# Bounding a diffusion front with two basis functions

A dopant enters an undoped half-space $x>0$. Its surface concentration is held at $C_s$ from $t=0$, and its diffusivity follows a power law:

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D\,\frac{\partial C}{\partial x}\right),\qquad D=D_s\left(\frac{C}{C_s}\right)^m,\qquad m>0,$$

with constant $D_s$. The front $x_f$ is the depth beyond which $C=0$.

## Step 1: Remove time

**Predict:** how does $x_f$ depend on $t$?

The data contain no length, so set $C=C_s\,u(\eta)$ with $\eta=x/\sqrt{D_st}$. The equation becomes

$$(u^m u')'+\frac{\eta}{2}\,u'=0 .$$

Take the profile that falls strictly from $u(0)=1$ to $u(\eta_f)=0$ and has zero flux at the front. Then $x_f=\eta_f\sqrt{D_st}$, and one bound on $\eta_f$ serves all $t>0$.

## Step 2: Bound the front

Integrate from $\eta$ to $\eta_f$:

$$-u^m u'=\frac12\int_\eta^{\eta_f}\xi\,[-u'(\xi)]\,d\xi .$$

**Predict:** what follows if $\xi$ is replaced by its smallest value, and then by its largest?

Since $-u'$ integrates to $u(\eta)$, division by $u$ gives

$$\frac{\eta}{2}<-u^{m-1}u'<\frac{\eta_f}{2}\qquad(0\le\eta<\eta_f).$$

Integrate once more, from $0$ to $\eta_f$. The middle term gives $1/m$, so $\eta_f^2/4<1/m<\eta_f^2/2$. Hence

$$\boxed{\frac{2D_st}{m}<x_f^2<\frac{4D_st}{m}}$$

This is the general statement. The next steps build a small model that obeys it.

## Step 3: Choose the basis

Measure distance back from the front with $z=1-\eta/\eta_f$, and write

$$u^m=\frac{m\eta_f^2}{2}\,q(z).$$

The profile equation turns into

$$m\,q\,q''+q'^2-(1-z)\,q'=0,\qquad q(0)=0,$$

where primes on $q$ mean $d/dz$.

**Predict:** is one basis function, $q=az$, enough?

At order $z^0$ the equation demands $a^2=a$, so $a=1$ for a nonzero profile. The surface condition $u=1$ at $z=1$ then gives $\eta_f^2=2/m$. One function lands on the lower bound itself, so a second is needed to move inside.

## Step 4: Solve the two-function model

Let $q=z+bz^2$. **Predict:** what sign must $b$ have?

Order $z^1$ requires $2mb+2b+1=0$, so $b$ is negative:

$$b=-\frac{1}{2(m+1)} .$$

The surface condition $\tfrac12 m\eta_f^2(1+b)=1$ now fixes the model's front:

$$\eta_f^2=\frac{4(m+1)}{m(2m+1)} .$$

The model is a truncation: the left side of the $q$ equation keeps the remainder $-mz^2/[2(m+1)^2]$. Its front is therefore the model's own, and its agreement with the bounds has to be shown separately.

## Step 5: Compare with the general statement

**Predict:** does the model obey the slope inequality of Step 2, or just the final bounds?

Its slope is

$$-u^{m-1}\frac{du}{d\eta}=\frac{\eta_f}{2}\left(1-\frac{z}{m+1}\right).$$

The two limits in Step 2 are $\frac{\eta_f}{2}(1-z)$ and $\frac{\eta_f}{2}$. For $0<z\le1$ the model's slope lies strictly between them, so the same integration gives the same bounds.

The position inside the interval also has a closed form:

$$\frac{\eta_f^2-2/m}{4/m-2/m}=\frac{1}{2m+1}.$$

This fraction tends to 1 as $m\to0$ and to 0 as $m\to\infty$. Within the model family, the constants 2 and 4 therefore cannot be tightened if they are to hold for every $m>0$.

The plot below shows the model's $m\eta_f^2=m x_f^2/(D_st)$ against the exponent $m$, with the two bounds as horizontal lines. In this scaling the bounds do not depend on $m$, and the model falls from close to the upper one at small $m$ to close to the lower one at large $m$ without touching either.

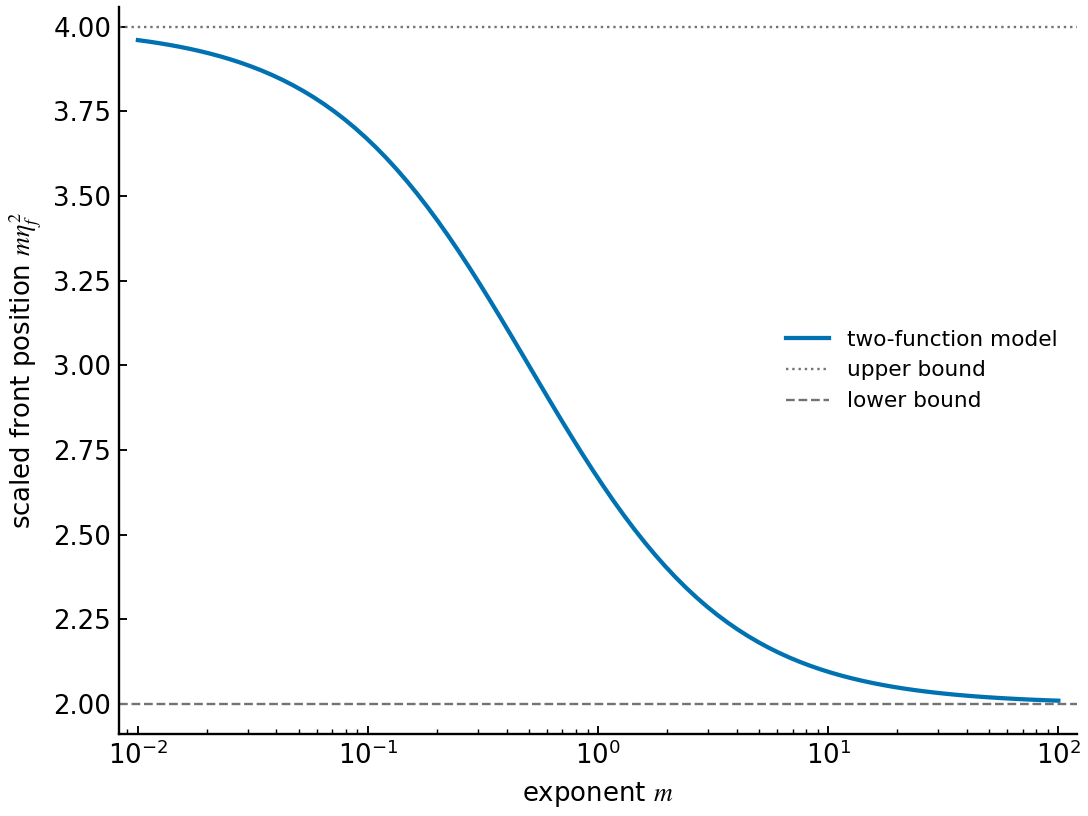

## Step 6: Put in numbers

Consider a model of zinc in gallium arsenide with an assumed exponent $m=2$ and an assumed surface diffusivity $D_s=$ 10⁻¹² cm²/s. The diffusion time is 3600 s.

**Predict:** how far above the lower bound, in $x_f^2$, will the model lie?

The formula of Step 5 gives one fifth of the interval.

| Quantity | $x_f^2/(D_st)$ | $x_f$ (nm) |
|---|---|---|
| Lower bound | 1 | 600 |
| Two-function model | 1.20 | 657 |
| Upper bound | 2 | 849 |

## Step 7: Turn the bounds around

Suppose a front depth of 1000 nm is given for the same time and exponent, while $D_s$ is unknown. **Predict:** which bound on depth yields the lower bound on $D_s$?

The upper one does. Solving both inequalities for $D_s$ gives

$$\frac{m x_f^2}{4t}<D_s<\frac{m x_f^2}{2t}.$$

Here $D_s$ lies between 1.39 × 10⁻¹² and 2.78 × 10⁻¹² cm²/s. The two limits differ by a factor of 2 for every $m>0$.